# Coverage of a foreign surface under continuous nucleation and lateral island growth

Islands that nucleate at random on a bare surface and spread sideways at constant speed cover, after a time $t$, the fraction

$$X(t)=1-\exp\!\left(-\frac{\pi}{3}\,I v^2 t^3\right).$$

Here $I$ is the number of nuclei formed per unit bare area and unit time, and $v$ is the speed at which the base radius of an island grows.

## Premises

1. The substrate is an unbounded plane, bare at $t=0$.
2. Nucleation is random in place and time. Its rate per unit bare area is the constant $I$, and no new nucleus forms on covered area.
3. A nucleus formed at position $\mathbf x_i$ and time $\tau_i$ starts with zero radius. At time $t$ its island covers the disc of radius $v(t-\tau_i)$ around $\mathbf x_i$. The speed $v$ is constant and the same for all islands.
4. Islands that meet keep their places and are not reshaped. The covered area is the union of the discs, and an area shared by several discs counts once.

Premise 2 couples nucleation to coverage: the more area is covered, the fewer nuclei form. The first two steps remove this coupling.

## Step 1: Attempts on the whole plane

Let nucleation attempts occur on the whole plane, covered or not, as a Poisson process of rate $I$ per area and time. This means two things:

- The number of attempts in a region of space and time with measure $\Omega$ (area times time) has a Poisson distribution with mean $I\Omega$.
- The numbers in disjoint regions are independent.

Accept an attempt if its site is bare at that moment, and reject it otherwise. Since attempts at time $\tau$ are independent of all earlier ones, accepted attempts appear at rate $I$ per bare area, whatever has happened before. None appear on covered area. The accepted attempts therefore obey premise 2 and are the real nuclei.

## Step 2: Rejected attempts leave the covered area unchanged

Give each rejected attempt a fictitious disc that also grows at speed $v$. Suppose attempt 2 was rejected because its site lay in the disc of a real nucleus 1. Then

$$|\mathbf x_2-\mathbf x_1|\le v(\tau_2-\tau_1).$$

Take any point $\mathbf y$ in the fictitious disc at a later time $t$, so that $|\mathbf y-\mathbf x_2|\le v(t-\tau_2)$. The triangle inequality gives

$$|\mathbf y-\mathbf x_1|\le|\mathbf y-\mathbf x_2|+|\mathbf x_2-\mathbf x_1|\le v(t-\tau_2)+v(\tau_2-\tau_1)=v(t-\tau_1).$$

The point $\mathbf y$ thus lies in the disc of nucleus 1 as well. The fictitious disc stays inside a real one, and the union of all discs equals the union of the real discs. Coverage may be computed from all attempts, which are independent of coverage.

## Step 3: The region that decides the fate of a point

Fix a point $\mathbf y$ and a time $t$. An attempt at $(\mathbf x,\tau)$ covers $\mathbf y$ by time $t$ if and only if

$$0\le\tau\le t,\qquad |\mathbf x-\mathbf y|\le v(t-\tau).$$

These conditions describe a cone in space and time. Its cross-section at time $\tau$ is a disc of area $\pi v^2(t-\tau)^2$, so its measure is

$$\Omega=\int_0^t \pi v^2(t-\tau)^2\,d\tau=\frac{\pi}{3}v^2t^3.$$

Integration in the other order confirms this. An attempt at distance $r$ from $\mathbf y$ must occur before $t-r/v$, hence

$$\Omega=\int_0^{vt}2\pi r\left(t-\frac rv\right)dr=\pi v^2t^3-\frac{2\pi}{3}v^2t^3=\frac{\pi}{3}v^2t^3.$$

## Step 4: Probability that the point is bare

The point is bare at time $t$ if the cone contains no attempt. The Poisson probability of the count zero is $e^{-I\Omega}$, so

$$P(\text{bare})=\exp\!\left(-\frac{\pi}{3}Iv^2t^3\right).$$

A direct count gives the same result. Take a disc of radius $R\ge vt$ around $\mathbf y$. The number $n$ of attempts in it up to time $t$ has the mean $M=I\pi R^2t$. Given $n$, the attempts are independent and uniformly distributed in place and time, and each lies in the cone with probability $q=\Omega/(\pi R^2t)$. The probability that all of them miss it is

$$\sum_{n=0}^{\infty}e^{-M}\frac{M^n}{n!}(1-q)^n=e^{-M}e^{M(1-q)}=e^{-Mq}=e^{-I\Omega}.$$

The radius $R$ has dropped out.

## Step 5: From probability to covered fraction

By premises 1 and 2 the probability is the same at every point. The mean covered fraction of a field of area $A$ is the average of this probability over the field, which is $X=1-P(\text{bare})$. This proves the stated formula for the mean.

The scatter about the mean can be bounded. Two points farther apart than $2vt$ have disjoint cones, so their states are independent. For closer points the covariance of the two states is at most $X(1-X)$, by the Cauchy–Schwarz inequality. Integrating over all pairs of points in the field gives

$$\operatorname{Var}(X_A)\le\frac{4\pi v^2t^2}{A}\,X(1-X),$$

where $X_A$ is the covered fraction of the field. The variance tends to zero as $A\to\infty$ at fixed $t$, and the covered fraction of a large field tends to $X$.

## Consequences

**Extended coverage.** The exponent $X_e=I\Omega=\pi Iv^2t^3/3$ is the mean total area of all discs per unit area of plane, with fictitious discs included and overlaps counted repeatedly. Differentiation of $X=1-e^{-X_e}$ gives

$$\frac{dX}{dt}=(1-X)\frac{dX_e}{dt}=(1-X)\,\pi Iv^2t^2.$$

**Fastest coverage.** Setting the derivative of $t^2e^{-X_e}$ to zero gives $2t-\pi Iv^2t^4=0$. The rate $dX/dt$ is therefore largest at

$$t_m=\left(\frac{2}{\pi Iv^2}\right)^{1/3},\qquad X(t_m)=1-e^{-2/3}.$$

**Time to a chosen coverage.** Solving the coverage formula for time gives

$$t_X=\left[\frac{-3\ln(1-X)}{\pi Iv^2}\right]^{1/3}.$$

**Final island density.** Real nuclei form at the rate $I(1-X)$ per unit total area. With $k=\pi Iv^2/3$ and the substitution $u=kt^3$, their final number per area is

$$N_\infty=I\int_0^\infty e^{-kt^3}dt=\frac{I}{3k^{1/3}}\int_0^\infty u^{-2/3}e^{-u}\,du=\frac{I}{k^{1/3}}\,\Gamma\!\left(\tfrac43\right),$$

where $\tfrac13\Gamma(\tfrac13)=\Gamma(\tfrac43)$ was used. Inserting $k$ yields

$$N_\infty=\Gamma\!\left(\tfrac43\right)\left(\frac3\pi\right)^{1/3}\left(\frac Iv\right)^{2/3}.$$

As $t\to\infty$, the covered area divided by the number of islands, with shared area counted once, tends to $1/N_\infty$. A higher nucleation rate gives more islands with less covered area per island, and faster lateral growth gives fewer islands with more covered area per island.

## Numerical illustration: tungsten on TiN

Consider a model of tungsten islands growing on TiN from WF$_6$ and hydrogen at fixed temperature and partial pressures. The nucleation rate is assumed to be $I=$ 10¹⁰ cm$^{-2}$ s$^{-1}$ and the lateral speed $v=$ 1 nm/s. Time runs from the start of nucleation. The results below belong to this model.

After 20 s the oldest islands have a base radius of 20 nm. The extended coverage is

$$X_e=\frac{\pi}{3}Iv^2t^3,$$

with the value 0.838. The covered fraction is $X=1-e^{-X_e}=$ 0.567. It is smaller than $X_e$ because overlaps and fictitious discs add no covered area. In a square field of side 10 µm, the bound of Step 5 limits the standard deviation of the covered fraction to at most 0.0035.

Time $t$ is varied in the figure, which shows the covered fraction $X$ and the extended coverage $X_e$ at fixed $I=$ 10¹⁰ cm$^{-2}$ s$^{-1}$ and $v=$ 1 nm/s. The curves nearly coincide at first, then $X_e$ keeps rising ever more steeply while $X$ bends over towards full coverage. The vertical line marks $t_m=$ 18.5 s, where $X$ rises fastest.

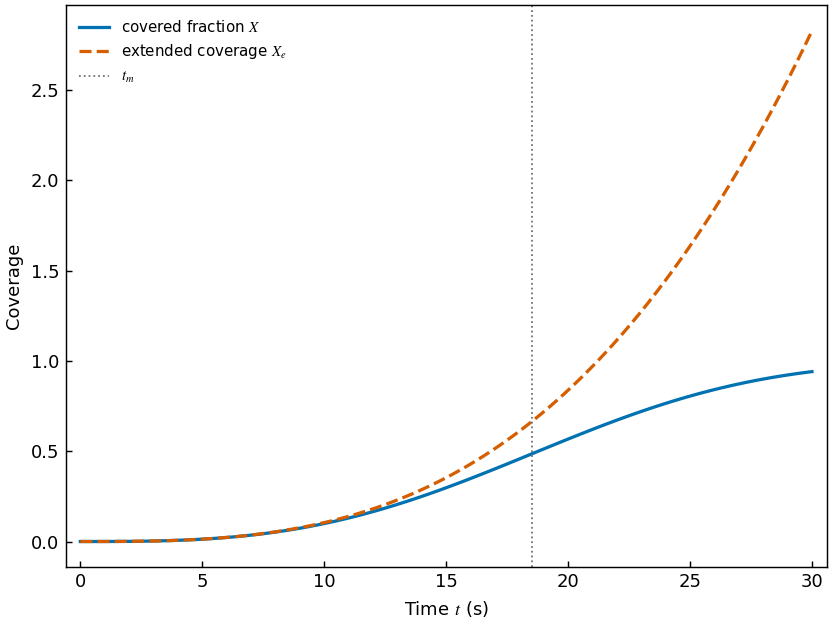

| Quantity | Value in the model |
|---|---|
| Time of fastest coverage, $t_m$ | 18.5 s |
| Covered fraction at $t_m$ | 0.487 |
| Time to a covered fraction of 0.99 | 35.3 s |
| Final island density, $N_\infty$ | 1.89 × 10¹¹ cm$^{-2}$ |
| Final covered area per island (shared area counted once), $1/N_\infty$ | 528 nm$^2$ |